# Between the lines of the factor $1+z_+/z_-$: comments on the limiting current of an unsupported salt

**Conventions.** A binary salt is fully dissociated into cations of charge $+z_+$ and anions of charge $-z_-$, with $z_+$ and $z_-$ positive. The concentrations are $c_+$ and $c_-$, and the dimensionless potential is $\varphi=F\Phi/RT$. The cation deposits with $z_+$ electrons and the anion is inert. The solution is still, isothermal and dilute, the diffusivities $D_+$ and $D_-$ are constant, and no reaction runs in the liquid. The fluxes are

$$\mathbf N_+=-D_+(\nabla c_++z_+c_+\nabla\varphi),\qquad \mathbf N_-=-D_-(\nabla c_--z_-c_-\nabla\varphi),$$

and electroneutrality demands $z_+c_+=z_-c_-$.

The liquid is bounded by the electrode $E$, by insulating walls, and by a distant outer surface $S$ with uniform bulk concentration and uniform potential. The subscript b marks values on $S$. The normal $\mathbf n$ on $E$ points into the liquid, and the cathodic current $I$ is counted positive:

$$I=-z_+F\int_E \mathbf N_+\cdot\mathbf n\,dA .$$

The comments follow a short derivation, whose lines are quoted in the headings.

## Comment 1, at "the anion is inert, so its flux is zero"

**Problem.** Inertness sets the normal anion flux to zero on the electrode and the walls. Show that at steady state the flux then vanishes throughout the liquid.

**Solution.** The wall condition and $\nabla\cdot\mathbf N_-=0$ do not suffice by themselves. In a cell with an axis of symmetry, a flux that circles the axis is free of divergence and crosses no wall. What excludes it is the form of the flux law in a still liquid. As long as $c_->0$, one can write

$$\mathbf N_-=-D_-c_-\nabla\mu,\qquad \mu=\ln c_--z_-\varphi ,$$

with concentration in a fixed unit inside the logarithm. On $S$ both terms of $\mu$ are uniform, so $\mu=\mu_b$ there. Multiply $\nabla\cdot(c_-\nabla\mu)=0$ by $\mu-\mu_b$ and integrate by parts over the liquid:

$$\int c_-|\nabla\mu|^2\,dV=\oint(\mu-\mu_b)\,c_-\nabla\mu\cdot d\mathbf A .$$

On the electrode and the walls the normal part of $c_-\nabla\mu$ is zero. On $S$ the factor $\mu-\mu_b$ is zero. The right side therefore vanishes, and since $c_->0$, so does $\nabla\mu$ at every point. Hence $\mathbf N_-=0$ everywhere, and

$$\nabla\varphi=\frac{\nabla c_-}{z_-c_-},\qquad c_-=c_{-,b}\,e^{z_-(\varphi-\varphi_b)} .$$

The anion is at rest because diffusion and migration balance, although its concentration is not uniform. The same proof serves any inert ion, of either sign, and Comment 5 uses it for two of them. The limiting state, in which the concentration at the electrode is zero, is reached as a limit of states with positive concentration.

## Comment 2, at "eliminate the field"

**Problem.** Find the cation flux in terms of $\nabla c_+$ alone, and the share of it that is migration.

**Solution.** By electroneutrality $c_-$ is proportional to $c_+$, so $\nabla c_-/c_-=\nabla c_+/c_+$. The field from Comment 1 becomes $\nabla\varphi=\nabla c_+/(z_-c_+)$. In the migration term the concentration cancels:

$$z_+c_+\nabla\varphi=\frac{z_+}{z_-}\nabla c_+,\qquad
\mathbf N_+=-D_+\left(1+\frac{z_+}{z_-}\right)\nabla c_+ .$$

Migration thus has the form of extra diffusion. Its share of the cation flux is

$$\frac{z_+/z_-}{1+z_+/z_-}=\frac{z_+}{z_++z_-}$$

at every point of the liquid.

This share is not the transport number. In a solution of uniform composition the ions carry current in proportion to $z_i^2D_ic_i$, which with electroneutrality gives

$$t_+=\frac{z_+D_+}{z_+D_++z_-D_-}.$$

The two fractions agree when $D_+=D_-$ and differ otherwise. The transport number describes a liquid in which both ions move in the field. Here the anion is at rest, and $D_-$ has dropped out.

Finally, $\nabla\cdot\mathbf N_+=0$ with a constant prefactor gives Laplace's equation, $\nabla^2c_+=0$.

## Comment 3, at "set the surface concentration to zero; the shape cancels"

**Problem.** Show that zero surface concentration gives the largest steady current, even when compared with states whose surface concentration varies over the electrode. Then form the ratio to the supported current.

**Solution.** Let $u$ be the shape function of the cell: $\nabla^2u=0$, $u=0$ on $E$, $u=1$ on $S$, and zero normal derivative on the insulating walls. By the maximum principle $0\le u\le1$, so $\partial u/\partial n\ge0$ on $E$.

Let $c_s$ be the cation concentration along the electrode, uniform or not. Apply Green's second identity to the harmonic functions $c_b-c_+$ and $1-u$, where $c_b$ is the bulk cation concentration. Both functions vanish on $S$, both have zero normal derivative on the walls, and $1-u=1$ on $E$. What remains is

$$\int_E\frac{\partial c_+}{\partial n}\,dA=\int_E(c_b-c_s)\frac{\partial u}{\partial n}\,dA .$$

The weight $\partial u/\partial n$ is not negative and $c_s$ cannot be negative. The integral is therefore largest for $c_s=0$, whatever the electrode kinetics. With

$$\Lambda=\int_E\frac{\partial u}{\partial n}\,dA ,$$

a length fixed by the geometry, the limiting current is

$$I_{\lim}=\left(1+\frac{z_+}{z_-}\right)z_+FD_+c_b\Lambda .$$

The fully supported current $I_d$ is defined by the same bulk concentration and the same $D_+$, but with the migration term absent: $\mathbf N_+=-D_+\nabla c_+$. The concentration again obeys Laplace's equation with the same boundary values. Hence $I_d=z_+FD_+c_b\Lambda$, and

$$\boxed{\frac{I_{\lim}}{I_d}=1+\frac{z_+}{z_-}}$$

for every electrode shape. The two concentration fields are identical, so the ratio also holds for the local current density. Removing the support multiplies the limiting deposition rate at each point by the same factor and leaves its distribution unchanged.

## Comment 4, at "for a disk, $\Lambda=4a$"

**Problem.** Derive $\Lambda$ for a flat disk of radius $a$ set flush in an insulating plane.

**Solution.** Let $\rho$ be the distance from the axis and $z$ the height above the plane. Introduce $\xi\ge0$ and $0\le\eta\le1$ by

$$\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\eta .$$

The disk is $\xi=0$ and the insulating plane outside it is $\eta=0$. For a function of $\xi$ alone, Laplace's equation reads

$$\frac{d}{d\xi}\left[(1+\xi^2)\frac{du}{d\xi}\right]=0 .$$

Its solution with $u=0$ on the disk is proportional to $\arctan\xi$. Because $u$ does not depend on $\eta$, its normal derivative on the insulating plane is zero. Take for $S$ the half spheroid $\xi=\xi_o$. Then $u=\arctan\xi/\arctan\xi_o$.

On the disk $dz=a\eta\,d\xi$ at fixed $\eta$, with $\eta=\sqrt{1-\rho^2/a^2}$. Therefore

$$\frac{\partial u}{\partial z}\bigg|_{z=0}=\frac{1}{\arctan\xi_o}\,\frac{1}{\sqrt{a^2-\rho^2}},\qquad
\Lambda=\frac{1}{\arctan\xi_o}\int_0^a\frac{2\pi\rho\,d\rho}{\sqrt{a^2-\rho^2}}=\frac{2\pi a}{\arctan\xi_o}.$$

As $S$ recedes, $\arctan\xi_o\to\pi/2$ and $\Lambda\to4a$. The local density diverges at the rim, but the integral stays finite. The limit also shows why a steady current exists in a very large vessel: $\Lambda$ tends to a positive length.

## Comment 5, at "fully supported"

**Problem.** Copper nitrate has bulk concentration $c_b$. An inert salt of a univalent cation with nitrate, such as KNO$_3$, is added at concentration $\sigma c_b$. Find the factor $f(\sigma)=I_{\lim}/I_d$ that joins the unsupported and supported cases.

**Solution.** Write $c$, $s$ and $m$ for the concentrations of Cu$^{2+}$, K$^+$ and NO$_3^-$. Electroneutrality reads $2c+s=m$. By Comment 1 both inert ions have zero flux:

$$\nabla s+s\nabla\varphi=0,\qquad \nabla m-m\nabla\varphi=0 .$$

Adding these two zeros to the driving force on copper gives

$$\nabla c+2c\nabla\varphi=\nabla(c+s+m)+(2c+s-m)\nabla\varphi=\nabla(c+s+m).$$

The copper flux is thus $-D_+\nabla G$, where $G=c+s+m$ is the total ion concentration, and $G$ obeys Laplace's equation.

In the bulk $m_b=(\sigma+2)c_b$ and $G_b=(3+2\sigma)c_b$. The zero-flux conditions also make the product $sm$ uniform. At the electrode $c=0$ implies $s=m$, so each equals $c_b\sqrt{\sigma(\sigma+2)}$. The boundary value of $G$ is uniform, the shape function of Comment 3 applies, and

$$f(\sigma)=\frac{G_b-G_s}{c_b}=3+2\sigma-2\sqrt{\sigma(\sigma+2)} .$$

Without added salt $f(0)=3$. For $\sigma\to\infty$, $f\to1$, which justifies dropping the migration term in the definition of $I_d$. Solving for the added salt gives

$$\sigma=\frac{(3-f)^2}{4(f-1)},\qquad 1<f\le3 .$$

| $\sigma$ | $f(\sigma)$ |
|---|---|
| 0.01 | 2.74 |
| 0.1 | 2.28 |
| 1 | 1.54 |
| 10 | 1.09 |

Near $\sigma=0$ the fall is steep, $f\approx3-2\sqrt{2\sigma}$, because of the square root. The formula also gives the factor a plain meaning. Without added salt $G$ is proportional to $c$, and the factor is the number of ions per cation in the salt: three for Cu(NO$_3$)$_2$.

The factor $f=I_{\lim}/I_d$ for copper nitrate is plotted against the added-salt ratio $\sigma$ on a logarithmic axis, with the unsupported and fully supported values as horizontal lines. Most of the fall from 3 to 1 takes place between $\sigma=$ 0.01 and $\sigma=$ 10, and the curve approaches each limit only gradually on this scale.

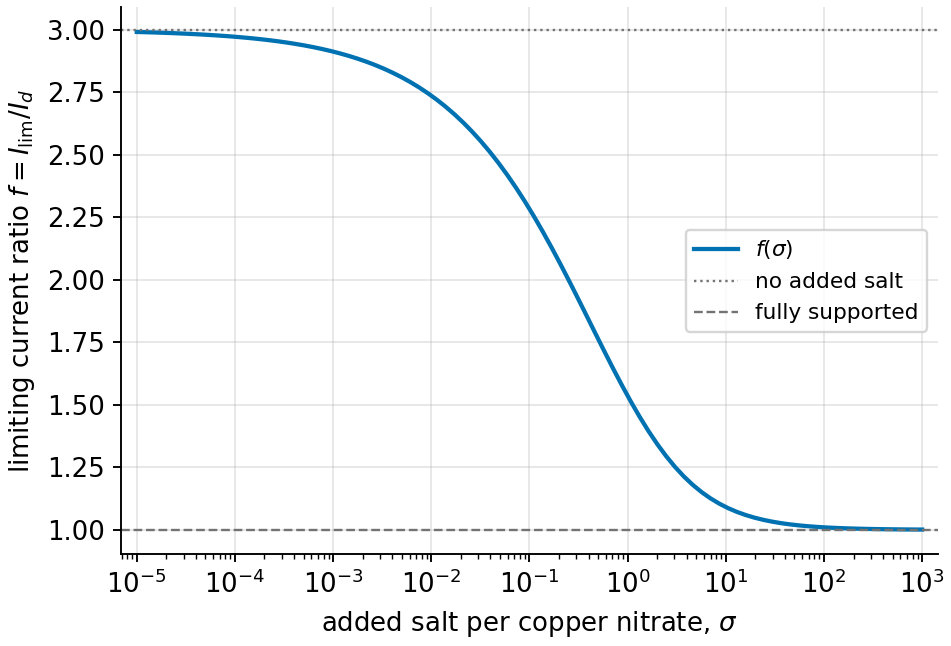

## Comment 6, at "steady"

**Problem.** A potential step brings the cation concentration at a flat electrode to zero at time $t=0$. The liquid fills a half space, and charging of the double layer is left out of the model. Does the same factor relate the unsupported and supported currents?

**Solution.** During the transient the anion concentration changes with time, so $\mathbf N_-$ is not zero in the liquid. Set $c_+=z_-c$ and $c_-=z_+c$, which satisfies electroneutrality. The two balances become

$$\frac{1}{D_+}\frac{\partial c}{\partial t}=\nabla^2c+z_+\nabla\cdot(c\nabla\varphi),\qquad
\frac{1}{D_-}\frac{\partial c}{\partial t}=\nabla^2c-z_-\nabla\cdot(c\nabla\varphi).$$

Multiply the first by $z_-$, the second by $z_+$, and add. The field drops out:

$$\frac{\partial c}{\partial t}=D_s\nabla^2c,\qquad D_s=\frac{(z_++z_-)D_+D_-}{z_+D_++z_-D_-}.$$

At the electrode itself the normal anion flux is still zero, so the step of Comment 2 holds there for the normal components. The wall gradient is multiplied by $D_+(1+z_+/z_-)$, as before. What changes is the gradient: for the half space it is $c_b/\sqrt{\pi D_st}$ without support and $c_b/\sqrt{\pi D_+t}$ with support. The ratio of the currents is

$$\frac{I(t)}{I_d(t)}=\left(1+\frac{z_+}{z_-}\right)\sqrt{\frac{D_+}{D_s}} .$$

From the formula for $D_s$,

$$\frac{D_s}{D_+}-1=\frac{z_+(D_--D_+)}{z_+D_++z_-D_-},$$

so the planar transient has the steady factor when $D_-=D_+$. A faster anion lowers the ratio.

The transport number fits in here. Since $D_s/(1-t_+)=D_+(1+z_+/z_-)$, the wall flux can be written with $D_s$ and $1/(1-t_+)$ or with $D_+$ and $1+z_+/z_-$. Combining $D_+$ with $1/(1-t_+)$ is an error unless $D_+=D_-$.

## Comment 7, at "copper nitrate on a carbon microdisk"

**Problem.** A carbon disk of radius 5000 nm lies flush in an insulating plane. The still solution holds 10 mol/m³ Cu(NO$_3$)$_2$ at 298.15 K. Copper deposits with two electrons, nitrate is taken as inert, and the deposit is taken as too thin to change the disk. The model uses an assumed $D_+$ of 7 × 10⁻¹⁰ m²/s and an assumed $D_-$ of 2 × 10⁻⁹ m²/s. Find

1. the supported and unsupported limiting currents;
2. the error in concentration if the unsupported current is read with the supported formula;
3. the potential difference in the solution at a fraction 0.9 of the limiting current, for uniform surface concentration;
4. how little added KNO$_3$ preserves the factor 3, and how much brings it to 1, each within a relative tolerance of 0.01;
5. the ratio for a planar transient.

**Solution.**

1. With $z_+=2$ and $z_-=1$ the factor is $1+2/1=3$. The disk has $\Lambda=4a$, so $I_d=8FD_+c_ba$, which is 2.70 × 10⁻⁸ A. The unsupported current is $I_{\lim}=24FD_+c_ba$, or 8.10 × 10⁻⁸ A. Two thirds of the copper flux is migration. Both currents rest on the assumed $D_+$; their ratio does not.

2. The supported formula would return $I_{\lim}/(8FD_+a)=3c_b$, that is 30 mol/m³ in place of 10 mol/m³.

3. For uniform $c_s$ Comment 3 gives $c_s/c_b=1-I/I_{\lim}$. The anion balance of Comment 1 then yields
$$\Phi_s-\Phi_b=\frac{RT}{z_-F}\ln\left(1-\frac{I}{I_{\lim}}\right),$$
which is −0.0592 V. The potential beside the disk lies below that of the bulk, as it must to pull cations in and hold anions back. Neither the disk radius nor a diffusivity enters at a fixed fraction of the limit.

4. The inverse formula of Comment 5 with $f=3(1-\delta)$, where $\delta$ is the tolerance, gives $\sigma=$ 1.14 × 10⁻⁴. The KNO$_3$ concentration must stay below 0.00114 mol/m³. With $f=1+\delta$ it gives $\sigma=$ 99.0, or at least 990 mol/m³ within the dilute model.

5. The assumed diffusivities give $D_s=$ 1.24 × 10⁻⁹ m²/s and a planar transient ratio of 2.26, below the steady value of 3. A current sampled in the planar regime therefore needs this ratio, while the steady disk current needs

$$\frac{I_{\lim}}{I_d}=3 .$$